# Trotter error of a Heisenberg chain built from exchange pulses

**Conventions.** Spin operators $\mathbf S_j$ are dimensionless with $S=1/2$, and $h_j=\mathbf S_j\cdot\mathbf S_{j+1}$. The open chain of $n\ge 3$ spins has

$$H=J\sum_{j=1}^{n-1}h_j=J(a+b),\qquad a=\sum_{j\ \text{odd}}h_j,\quad b=\sum_{j\ \text{even}}h_j ,$$

so $J$ is the singlet–triplet splitting of an isolated pair. The target is $U(\theta)=e^{-i\theta(a+b)}$ with $\theta=Jt/\hbar$. One step of angle $\varphi=\theta/r$ is $V(\varphi)=e^{-i\varphi b}e^{-i\varphi a}$, odd bonds first. The norm $\|\cdot\|$ is the largest singular value; multiplication by a unitary leaves it unchanged.

The result to be built is

$$\|V(\theta/r)^r-U(\theta)\|\le\frac{\sqrt3\,(n-2)}{8r}\left(\frac{Jt}{\hbar}\right)^2 .$$

## Comment 1: what a pulse has to deliver

**Problem.** An odd-bond pulse has a time-dependent exchange $J_p(t')$, equal on all odd bonds, with the even bonds off. Which property of the pulse fixes $e^{-i\varphi a}$? Does a constant added to each bond energy affect the error?

**Solution.** During the pulse the Hamiltonian is $J_p(t')\,a$. It commutes with itself at different times, so the evolution is $e^{-i\varphi a}$ with

$$\varphi=\frac1\hbar\int J_p(t')\,dt' .$$

The area fixes the gate. Odd bonds share no spin, so their $h_j$ commute and the gate factorises into two-spin gates. The same holds for even bonds.

Replacing $a$ by $a+c_a$ and $b$ by $b+c_b$, with numbers $c_a,c_b$, multiplies both $U$ and $V^r$ by $e^{-i\theta(c_a+c_b)}$. The norm of their difference is unchanged, so $\mathbf S_i\cdot\mathbf S_j-1/4$ gives the same error as $\mathbf S_i\cdot\mathbf S_j$.

## Comment 2: one step, without a dropped remainder

**Problem.** A series expansion gives an error $\varphi^2\|[a,b]\|/2$ plus higher orders. Show that the quadratic term alone is an upper bound for every $\varphi\ge0$.

**Solution.** Differentiating the product gives

$$\frac{dV}{d\varphi}=-i\,(a+b+R)\,V,\qquad R(\varphi)=e^{-i\varphi b}\,a\,e^{i\varphi b}-a .$$

Hence $\frac{d}{d\varphi}(U^\dagger V)=-i\,U^\dagger R V$. Since $U^\dagger V=1$ at $\varphi=0$,

$$\|V-U\|=\|U^\dagger V-1\|\le\int_0^\varphi\|R(s)\|\,ds .$$

The remainder is itself an integral,

$$R(s)=-i\int_0^s e^{-iub}\,[b,a]\,e^{iub}\,du ,$$

so $\|R(s)\|\le s\,\|[a,b]\|$. Inserting this gives

$$\|V(\varphi)-U(\varphi)\|\le\frac{\varphi^2}{2}\,\|[a,b]\| .$$

No smallness of $\varphi$ was used.

## Comment 3: from one step to $r$ steps

**Problem.** Show that errors of successive steps add at most linearly, and find the dependence on $r$.

**Solution.** Write $V=V(\theta/r)$ and $W=U(\theta/r)$, so that $W^r=U(\theta)$. The sum

$$V^r-W^r=\sum_{k=0}^{r-1}V^{\,r-1-k}\,(V-W)\,W^k$$

telescopes: each term is $V^{r-k}W^k-V^{r-1-k}W^{k+1}$. All outer factors are unitary, so

$$\|V^r-W^r\|\le r\,\|V-W\|\le r\cdot\frac{(\theta/r)^2}{2}\|[a,b]\|=\frac{\theta^2}{2r}\,\|[a,b]\| .$$

## Comment 4: where $\sqrt3$ comes from

**Problem.** Find the commutator of two neighbouring bonds and its norm.

**Solution.** The middle spin supplies the commutator:

$$[h_1,h_2]=\sum_{\alpha\beta}S_1^\alpha S_3^\beta\,[S_2^\alpha,S_2^\beta]=i\sum_{\alpha\beta\gamma}\epsilon_{\alpha\beta\gamma}S_1^\alpha S_2^\gamma S_3^\beta=-i\,\mathbf S_1\cdot(\mathbf S_2\times\mathbf S_3).$$

For the norm, use the swap operator $P_{ij}=2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12$. It equals $+1$ on the triplet, where $\mathbf S_i\cdot\mathbf S_j=1/4$, and $-1$ on the singlet, where it is $-3/4$. Therefore

$$[h_1,h_2]=\tfrac14[P_{12},P_{23}]=\tfrac14\,(C-C^{-1}),\qquad C=P_{12}P_{23}.$$

$C$ permutes the three spins cyclically, so $C^3=1$ and its eigenvalues lie among $1,\omega,\omega^{2}$ with $\omega=e^{2\pi i/3}$. The state

$$|{\downarrow\uparrow\uparrow}\rangle+\omega|{\uparrow\downarrow\uparrow}\rangle+\omega^2|{\uparrow\uparrow\downarrow}\rangle$$

and its complex conjugate have the two complex eigenvalues. Since $\omega-\omega^{-1}=i\sqrt3$, the commutator has eigenvalues $0$ and $\pm i\sqrt3/4$, and

$$\|[h_1,h_2]\|=\frac{\sqrt3}{4}.$$

## Comment 5: why the count is $n-2$

**Problem.** Assemble the bound for the chain. What changes if the Hamiltonian is written with Pauli matrices?

**Solution.** Bonds without a common spin commute. The $n-1$ bonds form $n-2$ neighbouring pairs, one for each interior spin, and

$$[a,b]=\sum_{j=1}^{n-2}(-1)^{j+1}[h_j,h_{j+1}] .$$

The sign records which member of the pair belongs to $a$. The triangle inequality gives $\|[a,b]\|\le\sqrt3(n-2)/4$. With Comment 3,

$$\boxed{\;\|V(\theta/r)^r-U(\theta)\|\le\frac{\sqrt3\,(n-2)}{8r}\,\theta^2,\qquad \theta=\frac{Jt}{\hbar}\;}$$

For $H=J'\sum_j\boldsymbol\sigma_j\cdot\boldsymbol\sigma_{j+1}$ one has $\boldsymbol\sigma=2\mathbf S$ and $J=4J'$. The same bound then reads $2\sqrt3\,(n-2)(J't/\hbar)^2/r$.

## Comment 6: four spins lose nothing in the triangle inequality

**Problem.** The terms in $[a,b]$ alternate in sign. Do they partly cancel for $n=4$?

**Solution.** Consider the two-dimensional space of total spin zero. There $\mathbf S_1+\mathbf S_2=-(\mathbf S_3+\mathbf S_4)$; squaring gives $h_1=h_3$. Hence $a=2h_1$ and $b=h_2$ in this space.

Take as basis the state $|s\rangle$ with singlets on (1,2) and (3,4), and the state $|\tau\rangle$ in which both pairs are triplets coupled to spin zero. Then $h_1=\mathrm{diag}(-\tfrac34,\tfrac14)$. Relabelling spins shows that $h_2$ has the same two eigenvalues, so its trace is $-\tfrac12$ and its determinant $-\tfrac3{16}$. In $|s\rangle$ spins 2 and 3 are uncorrelated and each has zero mean, so $\langle s|h_2|s\rangle=0$. With a suitable phase of $|\tau\rangle$,

$$h_2=\begin{pmatrix}0&\sqrt3/4\\ \sqrt3/4&-1/2\end{pmatrix},\qquad [h_1,h_2]=\frac{\sqrt3}{4}\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

Thus $[a,b]=2[h_1,h_2]$ has eigenvalues $\pm i\sqrt3/2$. This reaches the upper limit $\sqrt3(n-2)/4$ at $n=4$, so there is no cancellation in the norm.

Expanding both evolutions to second order gives $V-U=\tfrac{\varphi^2}{2}[a,b]+O(\varphi^3)$. For one step, the error divided by $\varphi^2$ therefore tends to $\sqrt3/4$ as $\varphi\to0$. The coefficient in the boxed bound cannot be lowered for $n=4$, $r=1$ if it is to hold for all $\theta$.

## Comment 7: a four-spin germanium hole chain

**Problem.** Model four germanium quantum dots, each with one hole described by a two-level pseudospin. The premises are isotropic exchange, equal pulse areas, no Zeeman term and no coupling while a bond is off. The exchange energy is an assumed $J=$ 4 × 10⁻⁵ meV, and the target evolution time is $t=$ 30 ns.

1. Find the error bound for $r=$ 16 steps and compare it with the error of the full matrix product.
2. Find the smallest $r$ for which the bound guarantees an error of at most 0.01.
3. Translate this error into readout probabilities.

**Solution.** The evolution angle is $\theta=Jt/\hbar=$ 1.82. For $n=4$ the bound becomes $\sqrt3\,\theta^2/(4r)$.

1. At $r=$ 16 the bound is 0.0900. To obtain the error itself, form the $2^4$-dimensional matrix $D=V(\theta/r)^r-U(\theta)$ and take the square root of the largest eigenvalue of $D^\dagger D$. This gives 0.0570, which is 0.634 times the bound. With square pulses of height $J$, each pulse lasts $t/r=$ 1.88 ns. Odd and even pulses follow one another, so the sequence takes $2t=$ 60 ns.

The evolution time $t$ is varied in the plot, which compares the bound with the error of the full matrix product for $n=4$, $r=$ 16 and $J=$ 4 × 10⁻⁵ meV. At short times the two curves nearly coincide; at longer times the error falls increasingly below the bound.

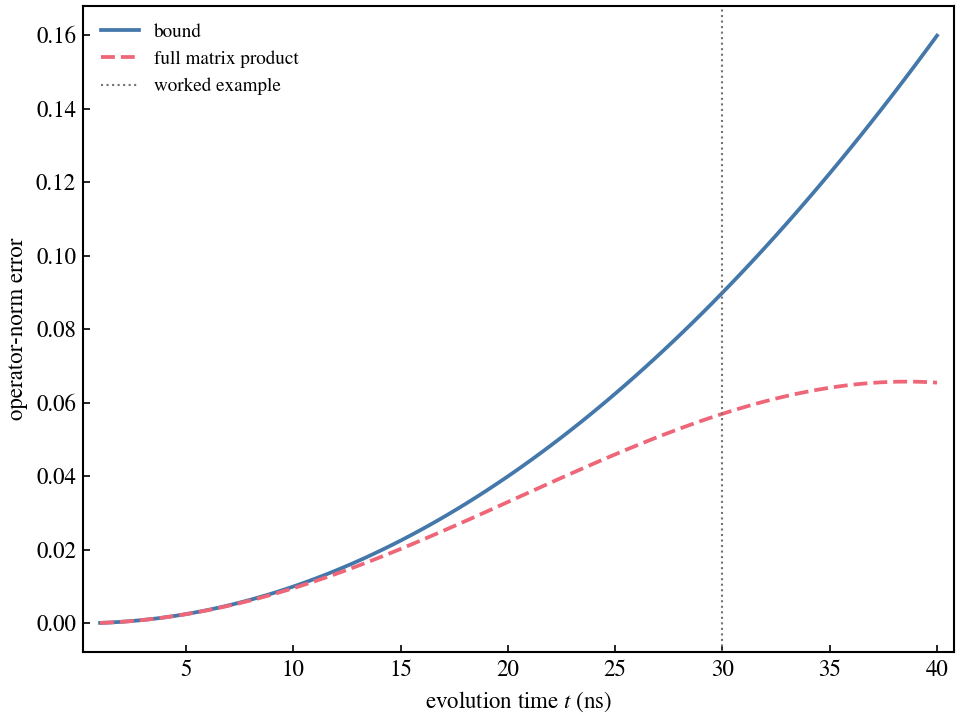

2. Solving the bound for $r$ gives

$$r\ge\frac{\sqrt3\,\theta^2}{4\varepsilon},\qquad \varepsilon=0.01.$$

The smallest integer is $r=$ 144, which means 288 pulses, each of area 0.0127 rad.

3. Let $|\psi\rangle$ and $|\psi'\rangle$ be the outputs of the target and of the pulse sequence for the same normalised input, and let $P$ project on a readout outcome. The operator $Q=P-\tfrac12$ has norm $\tfrac12$, and the constant cancels in the difference of probabilities:

$$|\langle\psi|P|\psi\rangle-\langle\psi'|P|\psi'\rangle|=|\langle\psi|Q|\psi-\psi'\rangle+\langle\psi-\psi'|Q|\psi'\rangle|\le\|\psi-\psi'\|\le\varepsilon .$$

With 144 steps, Trotterisation shifts each readout probability of this model by at most 0.01.